Student: Why should repulsion move the condensation temperature of a uniform Bose gas? A mean field just shifts the chemical potential.

Lecturer: Fluctuations move it. Take mass m, density n, scattering length a > 0 and thermal wavelength λ = h/√(2πmk_BT). The ideal gas condenses at T₀, where nλ³ = ζ ≡ ζ(3/2). From ħ, m, n and a we can form one dimensionless combination, γ = a·n^(1/3). Assume γ is small and that the critical density shifts through the classical, zero-frequency field ψ = √(2π)(φ₁+iφ₂)/λ. With contact coupling 4πħ²a/m its action is

S = ∫d³r [½(∇φ)² + ½bφ² + (u/24)(φ²)²], u = 96π²a/λ².

Student: That doesn't make the shift linear.

Lecturer: Tune b to criticality. The remaining scale, u, is an inverse length. So is Δ⟨φ²⟩, the change from the ideal gas; if finite, it is proportional to u. But perturbation theory runs in u/q at wavenumber q, so we resum. Give φ N components, with N large at fixed κ = Nu/48. Chains of bubbles, each contributing −(Nu/6)/(8q), sum to the screened interaction

D(q) = (u/3)/(1+κ/q).

For q ≫ κ, D ≈ (u/3)(1−κ/q). For q ≪ κ, D ≈ (16q/N)(1−q/κ), whose leading term has lost u.

Student: How does that give a number?

Lecturer: At order 1/N the critical propagator is 1/(k²+Σ), with

Σ(k) = ∫d³q/(2π)³ D(q)[1/|k+q|² − 1/q²].

Angular integration produces f(x) = (x/2)ln|(1+x)/(1−x)| − 1, where x = q/k. For |t| < 1 its moments are

∫₀^∞ xᵗf dx = π tan(πt/2)/(2t+4).

The zeroth vanishes, so with y = k/κ,

Σ = −[8κ²/(π²N)] ∫₀^∞ dx yf(x)/(1+xy).

Take the Mellin transform for −1 < t < 0 and continue analytically:

∫₀^∞ y^(−t−2) Σ dy = 2κ²/[N(t+2)cos²(πt/2)].

The poles at t = 1 and at t = −1, −2 give two regimes, crossing over at k ~ κ:

k ≪ κ: Σ ≈ ηk²[ln(κ/k) + 1/3], η = 8/(3π²N);

k ≫ κ: Σ ≈ [8κ²/(π²N)][ln(k/κ) − 1 + π²κ/(4k)].

Student: Logarithms! Is Δ⟨φ²⟩ really finite?

Lecturer: Yes, Σ/k² is integrable at both ends. Expand the propagator and use t = 0:

Δ⟨φ²⟩ = −[N/(2π²)] ∫₀^∞ Σ dk/k² = −κ/(2π²).

Set N = 2. Then κ = 4π²a/λ², and the critical density changes by Δn = 2πΔ⟨φ²⟩/λ² = −4πa/λ⁴. The ideal critical density grows as T^(3/2), so at fixed n, to first order,

ΔTc/T₀ = −(2/3)Δn/n = cγ, c = 8π/(3ζ^(4/3)) = 2.33.

Student: Two is hardly large. And you expanded in Σ/k², which diverges at small k.

Lecturer: Truncation at order 1/N is a premise, and c is that order's value. The ratio Σ/k² reaches one near k/κ = exp(1/3−1/η), which falls exponentially with N and is 8.5 × 10⁻⁴ for N = 2.

Student: And for rubidium-87 in a box trap?

Lecturer: Take m = 87 amu and a = 5.3 nm, and assume a density of 10¹³ cm⁻³ and a side L = 100 μm. Then T₀ = 85.7 nK, γ = 0.0114 and 1/κ = 1.95 μm. The model's bulk shift is 2.66%, or 2.28 nK.

Student: Can I scale γ freely?

Lecturer: Within a window. Replacing mode sums by integrals requires 2π/L ≪ κ, that is,

γ ≫ ζ^(2/3)/(2πLn^(1/3)) = 0.0014.

The Bose occupation, 1/ε − 1/2 + … with ε = k²λ²/(4π), is classical for ε ≪ 1. At k = κ this requires

γ ≪ ζ^(1/3)/(2π^(3/2)) = 0.12.

Our gas lies between these two crossovers.

A single broad peak at k ~ κ shows which modes move the transition: the curve is Σ/(κk) against k/κ for N = 2, and its area over ln k is proportional to Δ⟨φ²⟩. For our gas the peak lies between the box scale 2π/L, at k/κ = 0.12, and the end of the classical range, ε = 1, at k/κ = 11. The tails reach past both marks, so the bulk, classical-field shift is only an approximation for this box.

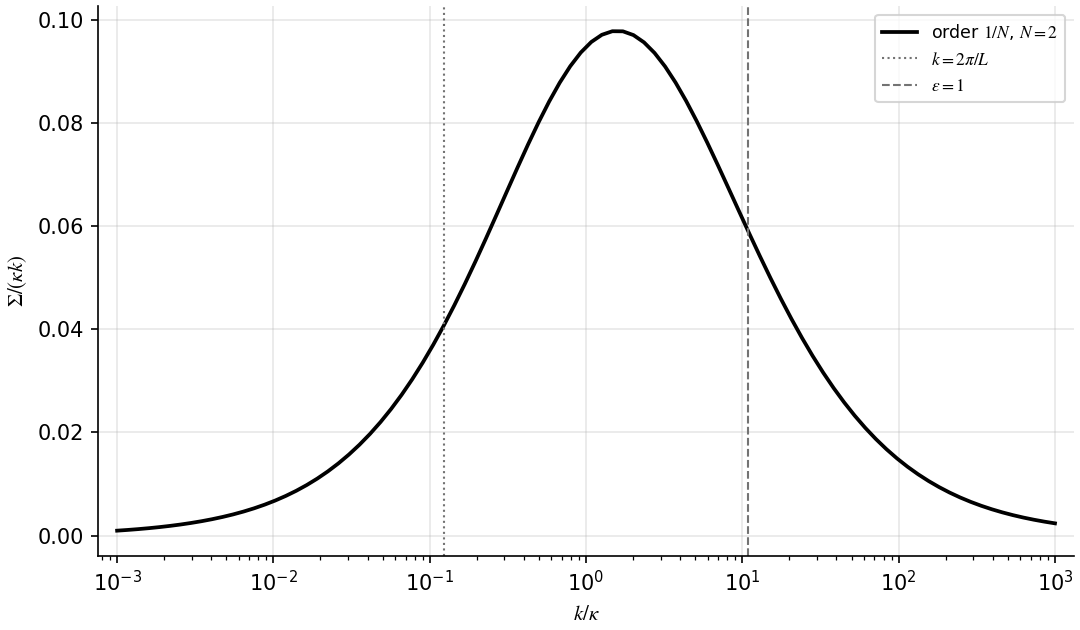

